# Holstein–Primakoff magnons and the Bloch law

I measure spin in units of $\hbar$ and write $S^\pm=S^x\pm iS^y$, so that the spin algebra is $[S^+,S^-]=2S^z$ and $[S^z,S^\pm]=\pm S^\pm$. Spins of length $S$ occupy the $N$ sites of a three-dimensional Bravais lattice with volume $V$ and periodic boundaries. Each site has $z$ nearest neighbours at displacements $\boldsymbol\delta$. My Hamiltonian is

$$H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j,\qquad J>0, \tag{1}$$

with each bond counted once. I write $\beta=1/k_BT$ and use $b$ for bosons, keeping $a$ for the edge of the cubic cell.

## Problem 1. One spin as one boson

Let $[b,b^\dagger]=1$ and $n=b^\dagger b$. Show that

$$S^+=\sqrt{2S-n}\;b,\qquad S^-=b^\dagger\sqrt{2S-n},\qquad S^z=S-n \tag{2}$$

represent a spin $S$ on the number states $|n\rangle$ with $0\le n\le 2S$.

**Solution.** I apply the operators from right to left, using $b|n\rangle=\sqrt n\,|n-1\rangle$ and $b^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$:

$$S^+|n\rangle=\sqrt{n(2S-n+1)}\;|n-1\rangle,$$

$$S^-|n\rangle=\sqrt{(n+1)(2S-n)}\;|n+1\rangle.$$

The first coefficient vanishes at $n=0$ and the second at $n=2S$. The $2S+1$ states therefore form an invariant subspace, on which $S^-$ is the adjoint of $S^+$.

Since $S^\pm$ changes $n$ by $\mp1$, it changes $S^z$ by $\pm1$, which is the relation $[S^z,S^\pm]=\pm S^\pm$. The products $S^+S^-$ and $S^-S^+$ are diagonal, and their difference is

$$[S^+,S^-]=(n+1)(2S-n)-n(2S-n+1)=2(S-n)=2S^z.$$

Half their sum is $S+2Sn-n^2$, so

$$\mathbf S^2=(S-n)^2+S+2Sn-n^2=S(S+1).$$

Both the algebra and the spin length are reproduced, and each boson lowers $S^z$ by one unit.

## Problem 2. The ferromagnet in boson language

Find a ground state of (1), and expand $H$ about it in powers of $1/S$ at fixed occupation numbers, through order $S^0$.

**Solution.** I write $\mathbf S_i\cdot\mathbf S_j=\tfrac12(\mathbf S_i+\mathbf S_j)^2-S(S+1)$. The total spin of a pair is at most $2S$, so the largest eigenvalue of this product is $S(2S+1)-S(S+1)=S^2$. The state with $S_i^z=S$ on all sites attains that value on each of the $Nz/2$ bonds. It is thus a ground state, with energy

$$E_0=-\tfrac12NzJS^2.$$

I give each site its own boson, with $[b_i,b_j^\dagger]=\delta_{ij}$, so that spins on different sites commute. The polarised state is then the boson vacuum $|0\rangle$. In

$$\mathbf S_i\cdot\mathbf S_j=S_i^zS_j^z+\tfrac12\left(S_i^+S_j^-+S_i^-S_j^+\right)$$

the first term is $S^2-S(n_i+n_j)+n_in_j$. For the second I expand the square roots of (2):

$$S_i^+S_j^-=b_j^\dagger\sqrt{2S-n_i}\sqrt{2S-n_j}\;b_i=2S\,b_j^\dagger b_i-\tfrac12b_j^\dagger(n_i+n_j)b_i+O(1/S).$$

Collecting powers of $S$ gives $H=E_0+H_2+H_4+O(J/S)$, where

$$H_2=JS\sum_{\langle ij\rangle}\left(n_i+n_j-b_i^\dagger b_j-b_j^\dagger b_i\right), \tag{3}$$

$$H_4=-J\sum_{\langle ij\rangle}\left\{n_in_j-\tfrac14\left[b_i^\dagger(n_i+n_j)b_j+b_j^\dagger(n_i+n_j)b_i\right]\right\}. \tag{4}$$

Here $H_2$ describes bosons hopping between neighbours, and $H_4$ is an interaction between two bosons.

## Problem 3. The magnon dispersion

Diagonalise $H_2$. Show that its one-boson eigenstates are eigenstates of (1), and find the long-wavelength dispersion on the body-centred cubic (bcc) lattice.

**Solution.** I substitute $b_j=N^{-1/2}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_j}b_{\mathbf k}$, with $\mathbf k$ in the first Brillouin zone. This transformation is unitary and preserves the boson commutators. Each site belongs to $z$ bonds, so (3) becomes

$$H_2=JS\sum_i\Big(z\,n_i-\sum_{\boldsymbol\delta}b_i^\dagger b_{i+\boldsymbol\delta}\Big)=\sum_{\mathbf k}\varepsilon_{\mathbf k}\,b_{\mathbf k}^\dagger b_{\mathbf k},$$

$$\varepsilon_{\mathbf k}=\hbar\omega_{\mathbf k}=JSz\,(1-\gamma_{\mathbf k}),\qquad \gamma_{\mathbf k}=\frac1z\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}. \tag{5}$$

The neighbours come in pairs $\pm\boldsymbol\delta$, which makes $\gamma_{\mathbf k}$ real.

In a state with a single boson, $n_in_j$ vanishes. The square roots in $S_i^+S_j^-$ act after $b_i$ has removed that boson, so each equals $\sqrt{2S}$. In this sector $H=E_0+H_2$ holds without any expansion. Hence the magnon state $b_{\mathbf k}^\dagger|0\rangle$ is an eigenstate of (1) for every $S$, with energy $E_0+\varepsilon_{\mathbf k}$ and total spin component $NS-1$.

From here on I take the bcc lattice, with $z=8$, $\boldsymbol\delta=\tfrac a2(\pm1,\pm1,\pm1)$ and $V/N=a^3/2$. The sum over the signs factorises:

$$\gamma_{\mathbf k}=\cos\frac{k_xa}2\,\cos\frac{k_ya}2\,\cos\frac{k_za}2.$$

The band therefore runs from zero at $\mathbf k=0$ to $16JS$ at $\mathbf k=(2\pi/a,0,0)$. Expanding the cosines, I obtain

$$\varepsilon_{\mathbf k}=Dk^2-Da^2Q(\mathbf k)+O(k^6),\qquad D=JSa^2, \tag{6}$$

$$Q(\mathbf k)=\frac{k_x^4+k_y^4+k_z^4}{48}+\frac{k_x^2k_y^2+k_y^2k_z^2+k_z^2k_x^2}{8}.$$

The coefficient $D$ is the spin-wave stiffness, an energy times a length squared.

## Problem 4. The Bloch law

Find the thermal reduction of the spin per volume, $\nu=(NS-\langle S^z_{\rm tot}\rangle)/V$, to leading order at low temperature.

**Solution.** I adopt two premises that turn the magnons into an ideal Bose gas:

1. The Hamiltonian is truncated to $E_0+H_2$.
2. The occupations run over all non-negative integers, without the bound $n_i\le2S$.

To select the direction of the magnetisation I add a Zeeman term $-\Delta\,S^z_{\rm tot}$, which raises each magnon energy by $\Delta>0$. I take $V\to\infty$ first and $\Delta\to0^+$ afterwards. The thermal trace runs over all magnon numbers, so there is no chemical potential. By (2), $\nu$ is the number of bosons per volume:

$$\nu=\int_{\rm BZ}\frac{d^3k}{(2\pi)^3}\,\frac1{e^{\beta\varepsilon_{\mathbf k}}-1}=\sum_{m=1}^\infty\int_{\rm BZ}\frac{d^3k}{(2\pi)^3}\,e^{-m\beta\varepsilon_{\mathbf k}}. \tag{7}$$

The Bose factor grows as $1/k^2$ at the origin, and the measure $k^2dk$ compensates for this, so the integral is finite.

Within the zone, $\varepsilon_{\mathbf k}$ has its single zero at $\mathbf k=0$. The integrals are therefore concentrated at wave numbers up to about $(k_BT/D)^{1/2}$ when

$$t=\frac{k_BT\,a^2}{D}=\frac{k_BT}{JS}\ll1.$$

Under this third premise I replace $\varepsilon_{\mathbf k}$ by $Dk^2$ and extend the integrals over all $\mathbf k$. Each becomes a product of three Gaussian integrals:

$$\int\frac{d^3k}{(2\pi)^3}\,e^{-m\beta Dk^2}=\frac1{(2\pi)^3}\left(\frac{\pi}{m\beta D}\right)^{3/2}=\frac1{m^{3/2}}\left(\frac{k_BT}{4\pi D}\right)^{3/2}.$$

The sum over $m$ gives the Riemann zeta function $\zeta(3/2)$ = 2.612, and I arrive at the Bloch law

$$\boxed{\;\nu=\zeta(3/2)\left(\frac{k_BT}{4\pi D}\right)^{3/2}\;} \tag{8}$$

If each unit of spin carries a moment of magnitude $g\mu_B$, the magnetisation is $M=M_0-g\mu_B\nu$, with $M_0=2g\mu_BS/a^3$. In terms of the mean occupation per site, $\bar n=\nu a^3/2$, the fractional loss is

$$\frac{M_0-M}{M_0}=\frac{\bar n}{S}=\left(\frac T{T_0}\right)^{3/2},\qquad k_BT_0=\frac{4\pi D}{a^2}\left(\frac{2S}{\zeta(3/2)}\right)^{2/3}. \tag{9}$$

## Problem 5. The first lattice correction

Keep the ideal gas, and find the next term of (7) in powers of $t$.

**Solution.** From (6), I expand the exponential as

$$e^{-m\beta\varepsilon_{\mathbf k}}=e^{-m\beta Dk^2}\left[1+m\beta Da^2Q(\mathbf k)+\dots\right].$$

Under the Gaussian weight the components of $\mathbf k$ are independent, each with variance $\sigma^2=1/(2m\beta D)$. Thus $\langle k_x^4\rangle=3\sigma^4$ and $\langle k_x^2k_y^2\rangle=\sigma^4$, and

$$\langle Q\rangle=\left(\frac9{48}+\frac38\right)\sigma^4=\frac9{16}\sigma^4,\qquad m\beta Da^2\langle Q\rangle=\frac{9t}{64\,m}.$$

The sixth-order term of the dispersion and the square of the fourth-order term both contribute at relative order $t^2/m^2$. The extra factor $1/m$ in the first correction turns $\zeta(3/2)$ into $\zeta(5/2)$, so

$$\bar n=\frac12\left(\frac t{4\pi}\right)^{3/2}\left[\zeta(3/2)+\frac9{64}\,\zeta(5/2)\,t+O(t^2)\right]. \tag{10}$$

Relative to the Bloch term the correction is 0.0722$\,t$. It is positive because the quartic term lowers the magnon energies below the parabola and so raises their occupations.

## Problem 6. Consistency of the ideal gas

In the thermal state of $H_2$, find the probability that a site violates $n\le2S$, and the ratio $\langle H_4\rangle/\langle H_2\rangle$.

**Solution.** The state is Gaussian and conserves boson number, so Wick's theorem applies with contractions of the form $\langle b^\dagger b\rangle$. On one site it gives $\langle b^{\dagger p}b^p\rangle=p!\,\bar n^p$. These are the factorial moments of the geometric distribution $P_n=\bar n^n/(1+\bar n)^{n+1}$. Summing its tail, I find the weight outside the spin subspace:

$$P_{\rm out}=\sum_{n=2S+1}^\infty P_n=\left(\frac{\bar n}{1+\bar n}\right)^{2S+1}. \tag{11}$$

For the energies I define $c=\langle b_i^\dagger b_j\rangle$ on a bond. By inversion and cubic symmetry it is real and the same on all $4N$ bonds. Wick's theorem gives

$$\langle n_in_j\rangle=\bar n^2+c^2,\qquad\langle b_i^\dagger(n_i+n_j)b_j\rangle=4\bar nc.$$

Inserting these in (3) and (4), I get

$$\langle H_2\rangle=8NJS\,(\bar n-c),\qquad\langle H_4\rangle=-4NJ\,(\bar n-c)^2.$$

To find $\bar n-c$ I evaluate $\langle H_2\rangle$ a second way. The $m$-th Gaussian of Problem 4 has mean energy $3D\sigma^2=3k_BT/2m$, so at leading order

$$\frac{\langle H_2\rangle}V=\frac32\,k_BT\,\zeta(5/2)\left(\frac{k_BT}{4\pi D}\right)^{3/2}.$$

Equating the two expressions gives $\bar n-c$, and with it

$$\frac{\langle H_4\rangle}{\langle H_2\rangle}=-\frac{\bar n-c}{2S}=-\frac{3\,\zeta(5/2)}{64\,S}\,t\left(\frac t{4\pi}\right)^{3/2}. \tag{12}$$

Both (11) and (12) tend to zero as $t\to0$ at fixed $S$.

## Problem 7. A model of bcc iron

Model bcc iron by (1), with an assumed stiffness $D$ = 280 meV Å², an assumed cell edge $a$ = 2.9 Å and an assumed $g$ = 2. Choose $S$ from the compiled spin moment of 2.13 $\mu_B$ per atom (Ekholm 2018). Find the loss of magnetisation up to 300 K, and compare $T_0$ with the compiled Curie temperature of 1043 K (Arale Brännvall 2024).

**Solution.** The moment divided by $g\mu_B$ is 1.065. The representation (2) needs an integer $2S$, so I assume the nearest allowed value, $S$ = 1. All the results below rest on these assumed parameters and belong to the model.

Equation (6) gives $J=D/Sa^2$ = 33.3 meV and a magnon bandwidth $16JS$ = 533 meV. The saturation magnetisation is $M_0$ = 1.52 × 10⁶ A/m. From (9) I find $T_0$ = 4060 K, so the Bloch law of the model is

$$M(T)=M_0\left(1-BT^{3/2}\right),$$

with $B=T_0^{-3/2}$ = 3.86 × 10⁻⁶ K$^{-3/2}$. At 300 K, equation (8) gives $\nu$ = 1.65 × 10²¹ magnons per cm³.

I tabulate the fractional loss $\bar n/S$ from the Bloch law, from the two terms of (10), and from a numerical integration of (7) with the full bcc dispersion.

| $T$ (K) | $t$ | Bloch law (%) | Two terms (%) | Full zone (%) |
|---|---|---|---|---|
| 100 | 0.259 | 0.386 | 0.393 | 0.394 |
| 200 | 0.518 | 1.09 | 1.13 | 1.14 |
| 300 | 0.776 | 2.01 | 2.12 | 2.15 |

The Bloch law falls short of the full-zone loss by 1.9 % of that loss at 100 K, and by 6.5 % at 300 K. The $T^{5/2}$ term reduces the latter shortfall to 1.2 %. At 300 K, equation (11) with the full-zone $\bar n$ gives $P_{\rm out}$ = 9.3 × 10⁻⁶, and (12) gives an interaction energy of magnitude 0.075 % of the magnon energy.

Against the three full-zone losses, shown as points, I plot the Bloch law (9) and the two terms of (10) as functions of temperature, with $D$ = 280 meV Å², $a$ = 2.9 Å and $S$ = 1 held fixed. The two curves nearly coincide up to 100 K and then separate as the $T^{5/2}$ term grows. At 300 K the full-zone point lies above both, but much closer to the two-term curve.

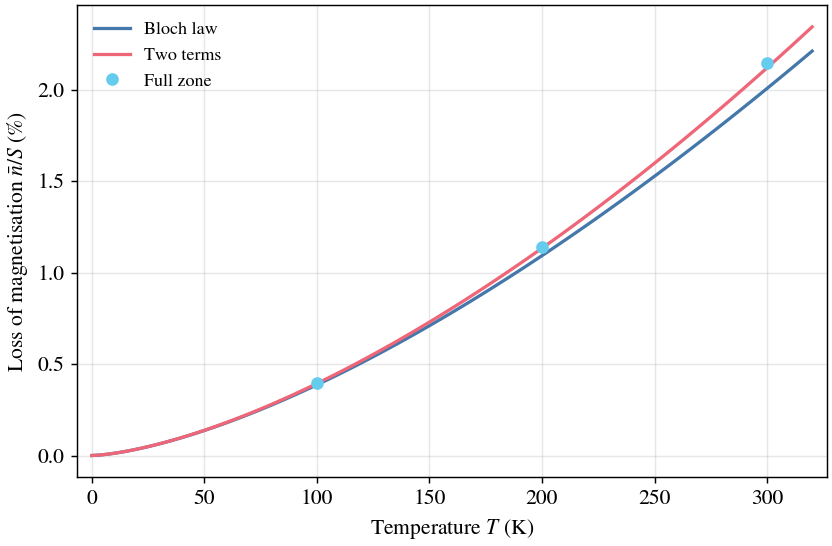

The scale $T_0$ is 3.9 times the compiled Curie temperature. At $T_0$, however, $t$ = 10.5 violates the premise $t\ll1$, and $\bar n=S=1$ puts a weight $P_{\rm out}=1/8$ outside the spin subspace. I therefore cannot read $T_0$ as a transition temperature. It fixes the amplitude of the low-temperature law, by which the model loses 0.386 % of its magnetisation at 100 K and 2.01 % at 300 K.